\textbf{Lecturer:} These gaps of H$_2^+$, H$_2^-$ and H$_2$ at three bond lengths $R$ are made up for the exercise.

\begin{center}
\begin{tabular}{cccc}
$R$ (\AA) & $\Delta_1$ (eV) & $\Delta_3$ (eV) & $J$ (eV)\\ \hline
1.0 & 6.82 & 2.79 & 1.68\\
1.5 & 3.58 & 1.63 & 0.54\\
2.0 & 1.82 & 0.99 & 0.16
\end{tabular}
\end{center}

With bonding and antibonding orbitals $b$ and $a$, $\Delta_1=E(a)-E(b)$ belongs to H$_2^+$ and $\Delta_3=E(ba^2)-E(b^2a)$ to H$_2^-$; $J$ is the triplet's height above the lowest singlet of H$_2$. Errors are independent, with standard deviations $s=0.05$ eV for each $\Delta$ and $s_J=0.01$ eV. Infer $t$, $X$ and $U$ in the model
\begin{equation}
H=-\sum_{\langle ij\rangle\sigma}\bigl[t-X(n_{i\bar\sigma}+n_{j\bar\sigma})\bigr]\bigl(c^\dagger_{i\sigma}c_{j\sigma}+\mathrm{h.c.}\bigr)+U\sum_i n_{i\uparrow}n_{i\downarrow}.
\end{equation}
Each atom has one orthonormal orbital, each bond counts once, $\bar\sigma$ is the opposite spin, and the parameters depend on $R$ but not on electron number.

\textbf{Student:} Why the bond-charge term $X$? One hopping amplitude should do.

\textbf{Lecturer:} In H$_2^+$, singlet H$_2$ and H$_2^-$ a hopping electron meets zero, one and two opposite spins, so the amplitudes are $t$, $t-X$ and $t-2X$. Hence $\Delta_1=2t$ and $\Delta_3=2(t-2X)$, which $X=0$ would make equal. In H$_2$ the triplet lies at zero, while the covalent singlet couples through $-2(t-X)$ to the even doubly occupied state at energy $U$. The lower eigenvalue $-J$ obeys $J(J+U)=4(t-X)^2$. With $S=\Delta_1+\Delta_3$,
\begin{equation}
t=\frac{\Delta_1}{2},\qquad X=\frac{\Delta_1-\Delta_3}{4},\qquad U=\frac{S^2}{4J}-J.
\end{equation}

\textbf{Student:} You divide by the smallest gap. I distrust that $U$.

\textbf{Lecturer:} Propagate the errors to first order. With $A=S/(J+J)$, the ratio of $S$ to twice $J$, we have $dU=A\,dS-(1+A^2)\,dJ$, so
\begin{equation}
s_t=\frac{s}{2},\qquad s_X=\frac{s}{\sqrt8},\qquad s_U^2=2(As)^2+s_J^2(1+A^2)^2.
\end{equation}
Thus $s_t=0.025$ eV and $s_X=0.018$ eV throughout, whereas $s_U$ grows with bond length:

\begin{center}
\begin{tabular}{cccc}
$R$ (\AA) & $t$ (eV) & $X$ (eV) & $U$ (eV)\\ \hline
1.0 & 3.41 & 1.01 & $12.1\pm0.2$\\
1.5 & 1.79 & 0.49 & $12.0\pm0.4$\\
2.0 & 0.91 & 0.21 & $12.2\pm1.0$
\end{tabular}
\end{center}

\textbf{Student:} In a lattice, couldn't I absorb $X$ into $t$?

\textbf{Lecturer:} Assume a simple cubic lattice with these parameters, $N$ sites and $z=6$ neighbour vectors $\delta$. Then $g_k=\sum_\delta e^{ik\cdot\delta}$ spans $[-z,z]$. In a uniform, unpaired, paramagnetic mean field with $n$ electrons per site, replacing each $n_{i\bar\sigma}$ by $n/2$ gives
\begin{equation}
\varepsilon_k=-t_{\mathrm{eff}}\,g_k+\mathrm{const},\qquad t_{\mathrm{eff}}=t-nX;
\end{equation}
averaging the hopping factor adds to the constant. The bandwidth $2zt_{\mathrm{eff}}$ falls from $z\Delta_1$ for the empty band to $z\Delta_3$ for the full band. Particle-hole symmetry would make these equal, so it is broken. Since $t_{\mathrm{eff}}$ stays positive, the band top has $g_k=-z$.

\textbf{Student:} Still, $U$ and $X$ are positive. Nothing can attract.

\textbf{Lecturer:} Take pairs $|k\rangle=c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}|0\rangle$. Let $P$ project onto double occupancy and $K=\sum_{\langle ij\rangle\sigma}(c^\dagger_{i\sigma}c_{j\sigma}+\mathrm{h.c.})$. The $X$ term acts when a hop makes or breaks a double occupancy, so the pair's interaction is $W=UP+X(KP+PK)$. Since $K|k\rangle=(g_k+g_{-k})|k\rangle$, $g_{-k}=g_k$ and $\langle k|P|k'\rangle=1/N$, the zero-momentum vertex is
\begin{equation}
V_{kk'}=N\langle k|W|k'\rangle=U+2X(g_k+g_{k'}).
\end{equation}
At the band top it equals $V=U-4zX$, attractive when $U<4zX$.

\textbf{Student:} But $U$ and $X$ share data. Their errors must be correlated.

\textbf{Lecturer:} $U$ contains the sum of the two $\Delta$, and $X$ their difference. The covariance of sum and difference is $s^2-s^2=0$, so
\begin{equation}
s_V^2=s_U^2+(4zs_X)^2=s_U^2+2(zs)^2.
\end{equation}
In order of increasing $R$, $V=-12.1\pm0.5$, $0.3\pm0.6$ and $7.2\pm1.1$ eV.

\textbf{Student:} So the middle one repels?

\textbf{Lecturer:} It lies within one standard deviation of zero, so its sign is undecided. The model's band-top vertex is attractive at the shortest bond and repulsive at the longest, each by more than five standard deviations.

As $g_k$ runs from $-z$ at the band top to $z$ at the bottom, with $z=6$, the plot follows the diagonal vertex $V_{kk}=U+4Xg_k$ for the $U$ and $X$ of each bond length. The three lines nearly meet at the band centre, where $V_{kk}=U$, but their slopes differ: at $R=1.0$ Å the vertex is attractive for $g_k<-3.0$, while at $R=2.0$ Å it repels throughout the band. For $R=1.5$ Å, the curves one standard deviation above and below the line straddle zero at the band top.

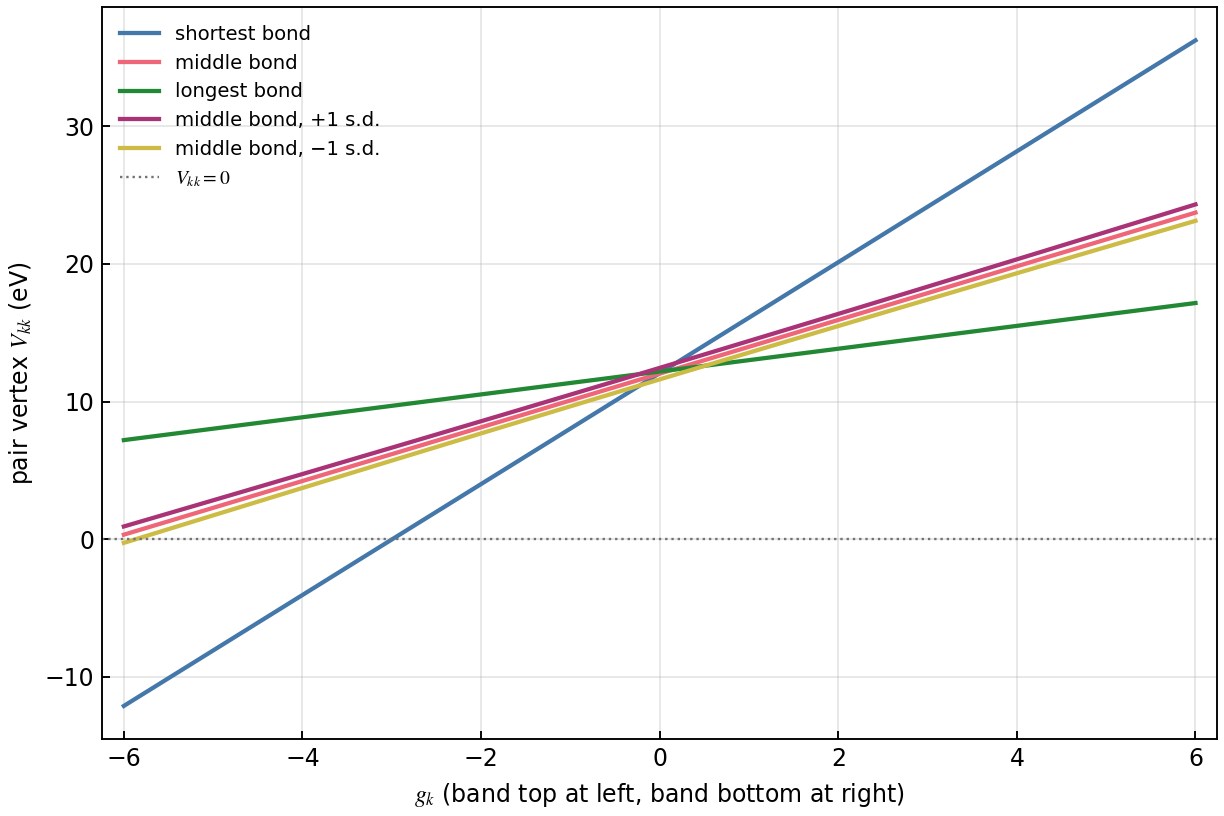

